# Scattering of electrons by a flux line

Dear colleague,

An electron that never enters your microsolenoid is deflected by it all the same, and the strength of the deflection is periodic in the enclosed flux. Below I derive the angular distribution and the transport cross-section, and then put in numbers for a solenoid with a shield of finite radius.

## Premises and conventions

1. The solenoid is straight, infinitely long and lies along $z$. Its flux $\Phi$, counted positive along $+z$, is confined to a core that the electron cannot enter. The core radius $R$ is first taken to zero.
2. The electron has charge $-e$ with $e>0$, mass $m_e$ and energy $E=\hbar^2k^2/2m_e$. It moves perpendicular to $z$, non-relativistically, and arrives along $+x$. Its spin does not enter, since the magnetic field vanishes wherever the electron can be.
3. The flux unit is $\Phi_0=h/e$, and $\alpha=\Phi/\Phi_0$.
4. Polar coordinates are $(r,\theta)$ with $0<\theta<2\pi$, so the forward direction is $\theta=0$. I also use $\varphi=\theta-\pi$, which lies between $-\pi$ and $\pi$, and $\rho=kr$.
5. The detector stands off the forward direction and outside the incident beam. Cross-sections in this planar problem are lengths.

## Partial waves

Outside the core the potential $A_\theta=\Phi/(2\pi r)$ has zero curl and gives the flux $\Phi$ through any circle around the core. The Hamiltonian is $H=(\mathbf p+e\mathbf A)^2/2m_e$. On a function $u(r)e^{im\theta}$, with integer $m$ for single-valuedness, the azimuthal kinetic momentum is
$$\frac{\hbar m}{r}+\frac{e\Phi}{2\pi r}=\frac{\hbar(m+\alpha)}{r}.$$
The radial equation is therefore
$$u''+\frac1r u'+\left(k^2-\frac{\nu^2}{r^2}\right)u=0,\qquad \nu=|m+\alpha| .$$
Its solutions are $J_\nu(kr)$ and $Y_\nu(kr)$. The wave must vanish at $r=R$, which selects
$$u\propto\cos\eta_\nu\,J_\nu(kr)-\sin\eta_\nu\,Y_\nu(kr),\qquad \tan\eta_\nu=\frac{J_\nu(kR)}{Y_\nu(kR)} .$$
For $\nu>0$ and small $kR$ the numerator varies as $(kR)^\nu$ and the denominator as $(kR)^{-\nu}$. For $\nu=0$ the numerator tends to 1 and the denominator diverges logarithmically. In both cases $\eta_\nu\to0$ as $R\to0$, and the flux line has the partial waves $J_{|m+\alpha|}(kr)$.

To fix their coefficients, recall that at large $\rho$
$$J_\nu(\rho)\simeq\sqrt{\frac{2}{\pi\rho}}\cos\left(\rho-\frac{\nu\pi}{2}-\frac{\pi}{4}\right).$$
The plane wave is $e^{ikx}=\sum_m i^{|m|}J_{|m|}(\rho)e^{im\theta}$. Equating the coefficient of the incoming wave $e^{-i\rho}$ in each $m$ to that of the plane wave gives the coefficient $(-1)^m(-i)^\nu$. Because $(-1)^me^{im\theta}=e^{im\varphi}$,
$$\psi=\sum_{m=-\infty}^{\infty}(-i)^{|m+\alpha|}J_{|m+\alpha|}(\rho)\,e^{im\varphi}. \tag{1}$$
The choice is unique: each $J_\nu$ has incoming and outgoing parts of equal modulus, so a combination without an incoming part is zero.

## Summing the series

Take $0<\alpha<1$ first. The terms $m\ge0$ have $\nu=m+\alpha$. The terms $m\le-1$ have $\nu=j+1-\alpha$ with $j=-m-1\ge0$. With
$$G_a(\rho,\varphi)=\sum_{j=0}^{\infty}(-i)^{j+a}J_{j+a}(\rho)e^{i(j+a)\varphi},\qquad 0<a<1,$$
equation (1) becomes
$$e^{i\alpha\varphi}\psi=G_\alpha(\rho,\varphi)+G_{1-\alpha}(\rho,-\varphi). \tag{2}$$

Differentiate $G_a$ with $J_\nu'=\tfrac12(J_{\nu-1}-J_{\nu+1})$. Termwise differentiation is allowed because the terms decrease factorially with $j$, uniformly on bounded intervals away from $\rho=0$. Shifting the summation index in both halves returns $G_a$ plus one boundary term each:
$$\frac{\partial G_a}{\partial\rho}=-i\cos\varphi\,G_a+\tfrac12(-i)^ae^{ia\varphi}\left[J_{a-1}(\rho)+ie^{-i\varphi}J_a(\rho)\right].$$
Multiplication by $e^{i\rho\cos\varphi}$ turns the left side and the first term on the right into a total derivative. Since $G_a(0,\varphi)=0$,
$$G_a=\tfrac12(-i)^ae^{ia\varphi}e^{-i\rho\cos\varphi}\int_0^\rho e^{i\tau\cos\varphi}\left[J_{a-1}(\tau)+ie^{-i\varphi}J_a(\tau)\right]d\tau. \tag{3}$$

For large $\rho$ I write $\int_0^\rho=\int_0^\infty-\int_\rho^\infty$. The first piece yields the incident wave, the second the scattered wave.

**The incident wave.** The Laplace transform of the Bessel function is
$$\int_0^\infty e^{-p\tau}J_\nu(\tau)d\tau=\frac{(\sqrt{1+p^2}-p)^\nu}{\sqrt{1+p^2}},\qquad \nu>-1,\ \operatorname{Re}p>0 .$$
Let $p\to-i\cos\varphi$ from the right, with $\sin\varphi\ne0$. The integral still converges there, so by Abel's theorem it equals the limit:
$$\int_0^\infty e^{i\tau\cos\varphi}J_\nu(\tau)d\tau=\frac{i^\nu e^{-i\nu|\varphi|}}{|\sin\varphi|}.$$
The full integral in (3) is then
$$\frac{i^{a-1}e^{-ia|\varphi|}}{|\sin\varphi|}\left(e^{i|\varphi|}-e^{-i\varphi}\right).$$
For $\varphi>0$ this is $2i^ae^{-ia\varphi}$, and for $\varphi<0$ it is zero. The first piece of $G_a$ is thus $e^{-i\rho\cos\varphi}$ for $\varphi>0$ and zero for $\varphi<0$. In (2) the two functions have opposite angles, so one of them contributes on each side. Their sum is $e^{-i\rho\cos\varphi}=e^{ikx}$ on both sides. The backward direction $\varphi=0$ follows by continuity of the final amplitude.

**The scattered wave.** In the tail insert the large-argument form of the Bessel functions. With $\gamma=a\pi/2+\pi/4$ the bracket in (3) becomes
$$\sqrt{\frac{2}{\pi\tau}}\,\frac i2\left[e^{i(\tau-\gamma)}(1+e^{-i\varphi})+e^{-i(\tau-\gamma)}(e^{-i\varphi}-1)\right].$$
One integration by parts gives, for $s\neq0$,
$$\int_\rho^\infty\frac{e^{is\tau}}{\sqrt\tau}d\tau=\frac{i\,e^{is\rho}}{s\sqrt\rho}+O(\rho^{-3/2}).$$
Here $s=\cos\varphi\pm1$. The half-angle formulas reduce the quotients to
$$\frac{1+e^{-i\varphi}}{1+\cos\varphi}=\frac{e^{-i\varphi/2}}{\cos(\varphi/2)},\qquad
\frac{e^{-i\varphi}-1}{\cos\varphi-1}=\frac{i\,e^{-i\varphi/2}}{\sin(\varphi/2)} .$$
The tail, with its minus sign, therefore adds to $G_a$
$$\frac14\sqrt{\frac{2}{\pi\rho}}\,e^{i(a-1/2)\varphi}\left[\frac{e^{i\rho}e^{-i\pi a-i\pi/4}}{\cos(\varphi/2)}+\frac{i\,e^{-i\rho}e^{i\pi/4}}{\sin(\varphi/2)}\right].$$

Now add the same expression with $a=\alpha$ and with $a\to1-\alpha$, $\varphi\to-\varphi$. The prefactor $e^{i(\alpha-1/2)\varphi}$ is common to both. The incoming terms are odd in $\varphi$ and cancel. The outgoing terms combine through
$$e^{-i\pi\alpha}+e^{-i\pi(1-\alpha)}=-2i\sin\pi\alpha .$$
With $\cos(\varphi/2)=\sin(\theta/2)$ and $e^{-i\varphi/2}=ie^{-i\theta/2}$ the result is
$$\psi\simeq e^{ikx-i\alpha(\theta-\pi)}+f(\theta)\frac{e^{ikr}}{\sqrt r},\qquad
f(\theta)=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\,\frac{\sin(\pi\alpha)\,e^{-i\theta/2}}{\sin(\theta/2)}. \tag{4}$$
It holds for fixed $\theta\ne0$ as $kr\to\infty$.

## The cross-sections

In the first term of (4), the derivative of the phase $-\alpha(\theta-\pi)$ cancels $e\mathbf A$. Its kinetic momentum is thus $\hbar k$ along $x$, and its current density is $v=\hbar k/m_e$. The second term has, to leading order in $1/r$, the radial current density $v|f|^2/r$. An arc $r\,d\theta$ collects $v|f|^2d\theta$. Dividing by the incident current density,
$$\boxed{\frac{d\sigma}{d\theta}=\frac{\sin^2(\pi\alpha)}{2\pi k\,\sin^2(\theta/2)}\qquad(\theta\neq0)} \tag{5}$$

The transport cross-section weights each angle with the fractional loss of forward momentum, $1-\cos\theta=2\sin^2(\theta/2)$. This weight cancels the angular dependence of (5). With a cone of half-angle $\epsilon$ around the forward direction left out,
$$\int_\epsilon^{2\pi-\epsilon}(1-\cos\theta)\frac{d\sigma}{d\theta}d\theta=\frac{2\sin^2(\pi\alpha)}{k}\left(1-\frac\epsilon\pi\right).$$
The limit $\epsilon\to0$ exists and defines
$$\boxed{\sigma_{\rm tr}=\frac{2\sin^2(\pi\alpha)}{k}} \tag{6}$$
The unweighted integral of (5) diverges as $1/\epsilon$ for non-integer $\alpha$.

**Other values of the flux.** Write $\alpha=N+\alpha'$ with integer $N$ and $0\le\alpha'<1$. Renaming $m+N$ as the summation index in (1) gives
$$\psi_\alpha=e^{-iN\varphi}\psi_{\alpha'} .$$
The factor is single-valued and has modulus one, and its gradient compensates the difference of the two vector potentials. Densities and currents coincide, so (5) and (6) hold for every real $\alpha$ with period 1. For integer $\alpha$ the wave is $e^{-iN\varphi}e^{ikx}$, and the line does not scatter.

## A shield of finite radius

Your solenoid has a radius, so I keep $R$ now. Define $s_m=e^{i\pi(|m|-|m+\alpha|)}$, and let $\eta_m$ stand for $\eta_\nu$ with $\nu=|m+\alpha|$. The boundary condition at $R$, with the incoming part held fixed, multiplies the outgoing part of each partial wave by $e^{2i\eta_m}$. The amplitude becomes
$$f_R=f+\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\sum_m s_m\left(e^{2i\eta_m}-1\right)e^{im\theta}.$$
The sum converges rapidly, since $\eta_m$ decreases factorially with $|m|$.

Multiply by $1-e^{i\theta}=-2ie^{i\theta/2}\sin(\theta/2)$. For $0<\alpha<1$ the flux-line part turns into the constant $-2i\sin\pi\alpha=s_0-s_{-1}$, while $s_m=s_{m-1}$ for all other $m$. Hence
$$(1-e^{i\theta})f_R=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\sum_m\left(s_me^{2i\eta_m}-s_{m-1}e^{2i\eta_{m-1}}\right)e^{im\theta}.$$
The same form holds at $\alpha=0$, where $f=0$ and $s_m=1$. Since $|1-e^{i\theta}|^2=2(1-\cos\theta)$, Parseval's theorem gives
$$\sigma_{\rm tr}(R)=\frac2k\sum_m\sin^2(\delta_m-\delta_{m-1}),\qquad \delta_m=\frac\pi2\left(|m|-|m+\alpha|\right)+\eta_m . \tag{7}$$
For $R\to0$ and $0<\alpha<1$ the term $m=0$ alone survives, and (7) returns (6).

At half a flux quantum the elementary forms of the Bessel functions give $\eta_{1/2}=-kR$ and $\eta_{3/2}=-kR+\arctan kR$. The term $m=0$ in (7) equals 1, because $m=0$ and $m=-1$ have the same $\nu$ and their core shifts cancel. The terms $m=\pm1$ are $\sin^2(\arctan kR)$ each. The remaining terms start at order $(kR)^6$, so
$$\sigma_{\rm tr}(R)=\frac2k\left[1+\frac{2(kR)^2}{1+(kR)^2}+O\left((kR)^6\right)\right]\qquad(\alpha=\tfrac12). \tag{8}$$

## Numbers for a slow beam

Take vacuum electrons of energy 0.001 meV and a model microsolenoid whose impenetrable shield has an assumed radius of 20 nm. Let it carry half a flux quantum, $\alpha=\tfrac12$. If the flux fills the shielded core uniformly, the field inside is 1.65 T.

The energy gives $1/k=\sqrt{\hbar^2/(2m_eE)}=$ 195 nm, a wavelength $2\pi/k$ of 1230 nm, and $kR=$ 0.102.

| Quantity | Value |
|---|---|
| $d\sigma/d\theta$ at $\theta=\pi/2$, flux line, from (5) | 62.1 nm per radian |
| $\sigma_{\rm tr}$, flux line, $\alpha=\tfrac12$, from (6) | 390 nm |
| $\sigma_{\rm tr}(R)$, shielded solenoid, $\alpha=\tfrac12$, from (7) | 398 nm |
| $\sigma_{\rm tr}(R)$, same shield, $\alpha=0$, from (7) | 230 nm |

The flux-line value exceeds the shield's diameter of 40 nm. At half a quantum the finite shield raises the transport cross-section by 2.08 percent over (6). With the current off, the shield still scatters through its $\nu=0$ wave, whose shift vanishes merely logarithmically as $kR\to0$. The signal to look for when you switch on half a flux quantum is therefore the difference of the last two rows, 169 nm, and by the periodicity in $\alpha$ it disappears again at one full quantum.

The transport cross-section is plotted below against the enclosed flux $\alpha$, for the flux line from (6) and for the shielded solenoid from (7), with the energy held at 0.001 meV and the shield radius at 20 nm. Both curves repeat with period 1 and nearly meet at half-integer $\alpha$. At integer $\alpha$ the flux line does not scatter, while the shielded solenoid keeps the cross-section of its bare shield.

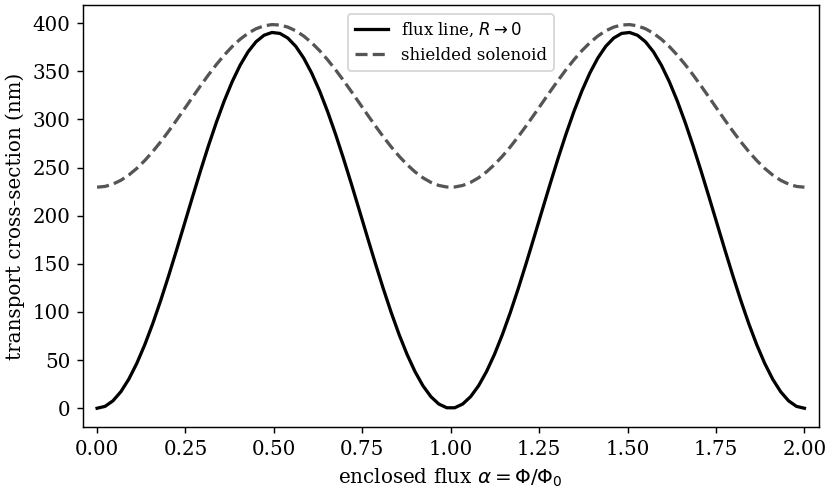

